**"Breakdown does not depend on the initiating carrier."** In a reverse-biased silicon diode, let the multiplying region run from $x=0$ at the p side to $x=W$ at the n side. Electrons drift towards $+x$, holes towards $-x$. Let $\alpha(x)$ and $\beta(x)$ be the mean numbers of pairs created per unit path by one electron and by one hole. The statement is

$$\frac{M_n}{M_p}=\exp\int_0^W(\alpha-\beta)\,dx ,$$

and both gains diverge at the same voltage.

**"Pure injection."** Assume that blue light is absorbed entirely in the neutral layer on the lit side, and leave out thermal generation. Light on the p side then injects electrons at $x=0$; light on the n side injects holes at $x=W$. $M_n$ is the number of electrons leaving at $W$ per injected electron, and $M_p$ the number of holes leaving at $0$ per injected hole.

**"Smallest model."** Let pairs be created only at thin planes. At plane $j$ a crossing electron creates on average $p_j$ pairs and a crossing hole $q_j$ pairs; these means may exceed one. New carriers leave the plane without crossing it again. With electron flux $n$ and hole flux $h$, both counted as positive, on the left (L) and right (R) of a plane,

$$n_R=(1+p_j)n_L+q_jh_R,\qquad h_L=(1+q_j)h_R+p_jn_L .$$

One plane gives $M_n=1+p_1$ and $M_p=1+q_1$, finite for finite yields. Two planes are the fewest that can break down: a hole born at plane 2 crosses plane 1, and an electron born there crosses plane 2.

**"Solve it for both sides."** Let $N$ and $H$ be the electron and hole fluxes between the planes.

- One electron injected from the left: $N=1+p_1+q_1H$ and $H=p_2N$.
- One hole injected from the right: $H=1+q_2+p_2N$ and $N=q_1H$.

The outgoing fluxes are $(1+p_2)N$ and $(1+q_1)H$ respectively, so

$$M_n=\frac{(1+p_1)(1+p_2)}{1-q_1p_2},\qquad M_p=\frac{(1+q_1)(1+q_2)}{1-q_1p_2}.$$

The common factor is the sum $\sum_k(q_1p_2)^k$ over rounds of the loop. It converges for $q_1p_2<1$. The injected carrier decides how the loop is entered and left, while the loop gain $q_1p_2$ stays the same.

**"With numbers."** Take assumed yields $p_j=p_{j0}u^4$ and $q_j=q_{j0}u^6$, where $u=V/V_0$ and $V_0=$ 30 V is assumed. The assumed prefactors are $p_{10}=$ 0.6, $p_{20}=$ 0.8, $q_{10}=$ 0.2 and $q_{20}=$ 0.3. Setting $q_1p_2=1$ gives

$$V_B=V_0\,(q_{10}p_{20})^{-1/10},$$

which is 36.0 V in this model.

| $V$ (V) | $q_1p_2$ | $M_n$ | $M_p$ | $M_n/M_p$ |
|---|---|---|---|---|
| 30 | 0.160 | 3.43 | 1.86 | 1.85 |
| 33 | 0.415 | 6.97 | 3.55 | 1.97 |
| 36 | 0.991 | 640 | 325 | 1.97 |

As $V\to V_B$ from below, both gains diverge and their ratio tends to 1.97. Equal breakdown voltages therefore do not require equal gains.

Electron injection gives a larger gain than hole injection at every bias plotted, yet both curves turn steeply upwards towards the same $V_B$. The gains are drawn on a logarithmic scale up to 36 V, just below breakdown, with $V_0$ and the four yield prefactors held at the values above. The vertical gap between the curves represents the ratio $M_n/M_p$, which stays finite while both gains grow.

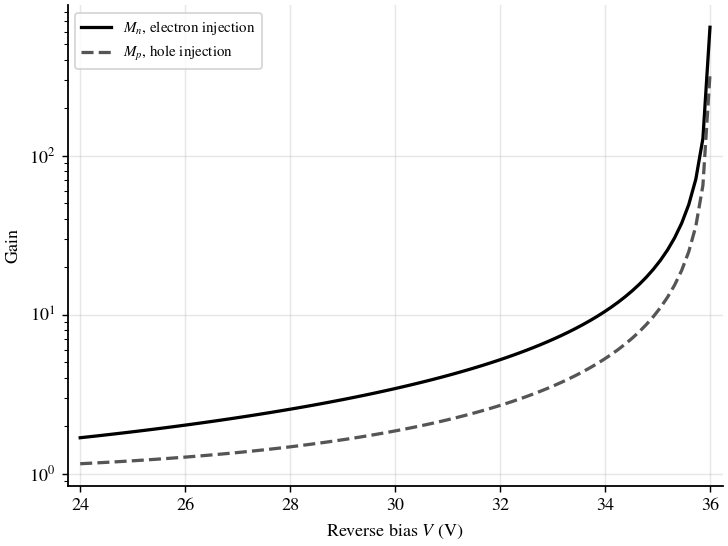

**"For any field profile."** Exchange the two planes, yields included. The loop gain becomes $q_2p_1$ and breakdown moves to 35.6 V, for both injections. The ratio at a given bias is unchanged, because its numerator and denominator are symmetric products. The profile can move the breakdown voltage, but it cannot split it in two.

**"Compare with the general statement."** Solve the plane rules for the right-hand fluxes:

$$\begin{pmatrix}n_R\\h_R\end{pmatrix}=T_j\begin{pmatrix}n_L\\h_L\end{pmatrix},\qquad T_j=\frac{1}{1+q_j}\begin{pmatrix}1+p_j+q_j&q_j\\-p_j&1\end{pmatrix}.$$

Here $\det T_j=(1+p_j)/(1+q_j)$. For any stack with total matrix $T$, setting $h_R=0$ or $n_L=0$ at its ends gives

$$M_n=\frac{\det T}{T_{22}},\qquad M_p=\frac1{T_{22}} .$$

For two planes, $T=T_2T_1$ returns the gains above.

In a continuous region, put $p_j=\alpha\,dx$ and $q_j=\beta\,dx$. To first order in $dx$,

$$\frac{d}{dx}\begin{pmatrix}n\\h\end{pmatrix}=\begin{pmatrix}\alpha&\beta\\-\alpha&-\beta\end{pmatrix}\begin{pmatrix}n\\h\end{pmatrix}.$$

The trace is $\alpha-\beta$, so Liouville's formula gives $\det T=e^{\Phi(W)}$ with $\Phi(x)=\int_0^x(\alpha-\beta)\,dx'$. This is the stated ratio; the two-plane product $\prod_j(1+p_j)/(1+q_j)$ is its discrete form.

**"The same voltage."** Start with $n(0)=0$, $h(0)=1$. Since $n+h=1$ throughout, $dh/dx=(\alpha-\beta)h-\alpha$, and

$$T_{22}=h(W)=e^{\Phi(W)}\left[1-\int_0^W\alpha\,e^{-\Phi}\,dx\right].$$

Both gains diverge when the bracket first reaches zero as the bias rises. The premises are that $\alpha$ and $\beta$ depend on position and bias but not on current or carrier history, and that their integrals over the region vary continuously with bias and stay finite up to breakdown. Then $e^{\Phi(W)}$ stays finite and positive, and neither gain can diverge without the other.